# Constant heats of reaction in the AlCl/AlCl₃ crossover

**The result under comment.** Over liquid aluminium the two chlorides exchange through

$$3\,\mathrm{AlCl(g)} \rightleftharpoons \mathrm{AlCl_3(g)} + 2\,\mathrm{Al(l)} .$$

Per mole of this reaction as written, the standard enthalpy is $-H$ and the standard entropy is $-S$, with $H,S>0$. The gases are ideal, the metal is pure liquid with activity one, and the standard pressure is $p^\circ=$ 1 bar. The crossover is the temperature at which AlCl and AlCl₃ each have the partial pressure $p$:

$$T_c=\frac{H}{B},\qquad B=S+2R\ln\frac{p^\circ}{p},\qquad B>0 .$$

The assumption examined here is that $H$ and $S$ do not change with temperature.

**Beside "equal pressures".** The equilibrium constant is

$$K=\frac{p_{\mathrm{AlCl_3}}/p^\circ}{(p_{\mathrm{AlCl}}/p^\circ)^3},$$

which becomes $(p^\circ/p)^2$ when both pressures equal $p$. This is the origin of the factor 2 before the logarithm. The condition $\Delta G^\circ(T)=-RT\ln K$ then reads

$$\Delta G^\circ(T)+2RT\ln\frac{p^\circ}{p}=0 .$$

No assumption about heat capacities has been used so far.

**Beside "$\Delta G^\circ=-H+TS$".** Here the assumption enters. If $H$ and $S$ are values at a reference temperature $T_0$, this line carries them unchanged to $T$. That step requires the heat capacity of reaction,

$$C=C_{\mathrm{AlCl_3}}+2C_{\mathrm{Al(l)}}-3C_{\mathrm{AlCl}},$$

to vanish between $T_0$ and $T$. Now let $C$ be a nonzero constant. Kirchhoff's relations give

$$\Delta H^\circ(T)=-H+C(T-T_0),\qquad \Delta S^\circ(T)=-S+C\ln\frac{T}{T_0}.$$

For positive $C$ and $T>T_0$, both the heat released, $H-C(T-T_0)$, and the entropy lost, $S-C\ln(T/T_0)$, become smaller.

**Beside "combine enthalpy and entropy".** Subtracting $T\Delta S^\circ$ from $\Delta H^\circ$ gives

$$\Delta G^\circ(T)=-H+TS-C\,g(T),\qquad g(T)=T\ln\frac{T}{T_0}-T+T_0=\int_{T_0}^{T}\frac{T-\tau}{\tau}\,d\tau .$$

Since $g(T_0)=0$, $g'(T)=\ln(T/T_0)$ and $g''(T)=1/T>0$, the function $g$ has its minimum, zero, at $T_0$. It is positive on either side and starts as $(T-T_0)^2/(2T_0)$. A reference temperature close to the crossover therefore makes the correction small to second order in the distance.

**Beside "solve for $T$".** The crossover condition is now

$$TB-H-C\,g(T)=0 .$$

Write $T=T_c+\delta$, with $\delta$ of first order in $C$. Because $T_cB=H$, the first-order terms are $\delta B-C\,g(T_c)=0$, and hence

$$\boxed{\;\delta=\frac{C\,g(T_c)}{B}=\frac{C}{B}\left(T_c\ln\frac{T_c}{T_0}-T_c+T_0\right)\;}$$

For $T_c\neq T_0$ the correction has the sign of $C$, whether the reference temperature lies below or above the crossover.

**Beside "correct the enthalpy".** Correcting $H$ alone gives the wrong sign when $C>0$ and $T_c>T_0$. To first order, the two parts of $\delta$ are

$$\delta_H=-\frac{C(T_c-T_0)}{B},\qquad \delta_S=+\frac{C\,T_c\ln(T_c/T_0)}{B}.$$

The smaller release of heat lowers the crossover, and the smaller loss of entropy raises it. Their sum is positive because $g(T_c)>0$.

**Beside "insert numbers".** Take $p=$ 0.001 bar for each chloride. The thermochemical inputs are assumed parameters of a model source:

| Assumed quantity | Value |
|---|---|
| $T_0$ | 300 K |
| $H$ at $T_0$ | 410 kJ/mol |
| $S$ at $T_0$ | 290 J/(mol K) |
| $C_{\mathrm{AlCl_3}}$ | 80 J/(mol K) |
| $C_{\mathrm{Al(l)}}$ | 32 J/(mol K) |
| $C_{\mathrm{AlCl}}$ | 37 J/(mol K) |

The metal is treated as liquid at every temperature, including $T_0$, so no heat of fusion enters between $T_0$ and the crossover. The heat capacities combine to $C=$ 33 J/(mol K). The model then gives:

| Step | Result |
|---|---|
| $T_c$ with constant $H$ and $S$ | 1012.7 K |
| Enthalpy part $\delta_H$ | -58.1 K |
| Entropy part $\delta_S$ | 100.4 K |
| First correction $\delta$ | 42.3 K |
| $T_c+\delta$ | 1055.0 K |
| Numerical root $T_*$ of the full condition | 1059.8 K |

The first correction is 4.2 percent of $T_c$. The terms of higher order in $C$ add a further 4.8 K.

The two parts of the first correction have opposite signs on either side of $T_0=T_c$, yet their sum $\delta$ is never negative and touches zero there with a horizontal tangent. The curves show $\delta_H$, $\delta_S$ and $\delta$ against the reference temperature $T_0$, with $H=$ 410 kJ/mol and $S=$ 290 J/(mol K) assigned to each $T_0$, and with $C=$ 33 J/(mol K) and $p=$ 0.001 bar held fixed.

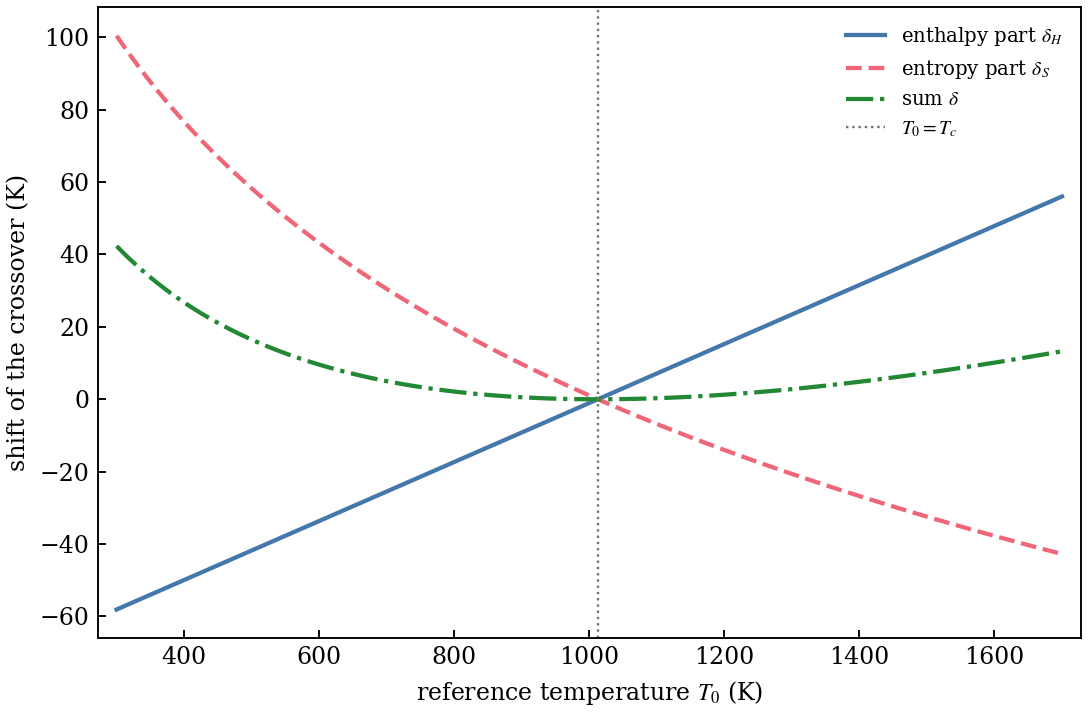

**Beside "update the constants".** Evaluate the enthalpy and entropy at $T_c$, then use the original formula once more:

$$T_1=\frac{H-C(T_c-T_0)}{B-C\ln(T_c/T_0)} .$$

This is one Newton step for $F(T)=TB-H-Cg(T)$, since $F'(T)=B-C\ln(T/T_0)$ and

$$T-\frac{F(T)}{F'(T)}=\frac{H-C(T-T_0)}{B-C\ln(T/T_0)} .$$

In the model $T_1=$ 1059.7 K, which differs from $T_*$ by less than 1 K.

**Beside "cooler sources favour AlCl₃".** Let $H_T=H-C(T-T_0)$ be the heat released at $T$. The van 't Hoff relation is

$$\frac{d\ln K}{dT}=-\frac{H_T}{RT^2}.$$

As long as $H_T>0$, cooling raises $K$ and favours AlCl₃. Along the crossover $\ln K=-2\ln(p/p^\circ)$, so

$$\frac{dT_*}{d\ln p}=\frac{2RT_*^2}{H_{T_*}} .$$

The model has $H_{T_*}=$ 385 kJ/mol, which is positive. Both directions in the original result therefore survive: cooling favours AlCl₃, and raising $p$ raises the crossover. Doubling $p$ moves $T_*$ up by 34.8 K, less than the shift $T_*-T_c=$ 47.1 K caused by the heat capacity.

**Beside "equal pressures at $T_c$".** The temperature shift can also be read as an error in composition. Keep the source at the uncorrected $T_c$ and hold AlCl₃ at $p$. With the heat capacity included,

$$K(T_c)=\left(\frac{p^\circ}{p}\right)^2\exp\!\left(\frac{C\,g(T_c)}{RT_c}\right).$$

The definition of $K$ contains the cube of the AlCl pressure, which brings a factor $1/3$ into the exponent:

$$\frac{p_{\mathrm{AlCl}}}{p}=\exp\!\left(-\frac{C\,g(T_c)}{3RT_c}\right)=0.507 .$$

For these assumed parameters, constant $H$ and $S$ place the crossover too low and overstate the AlCl pressure at that temperature by a factor of 1.97.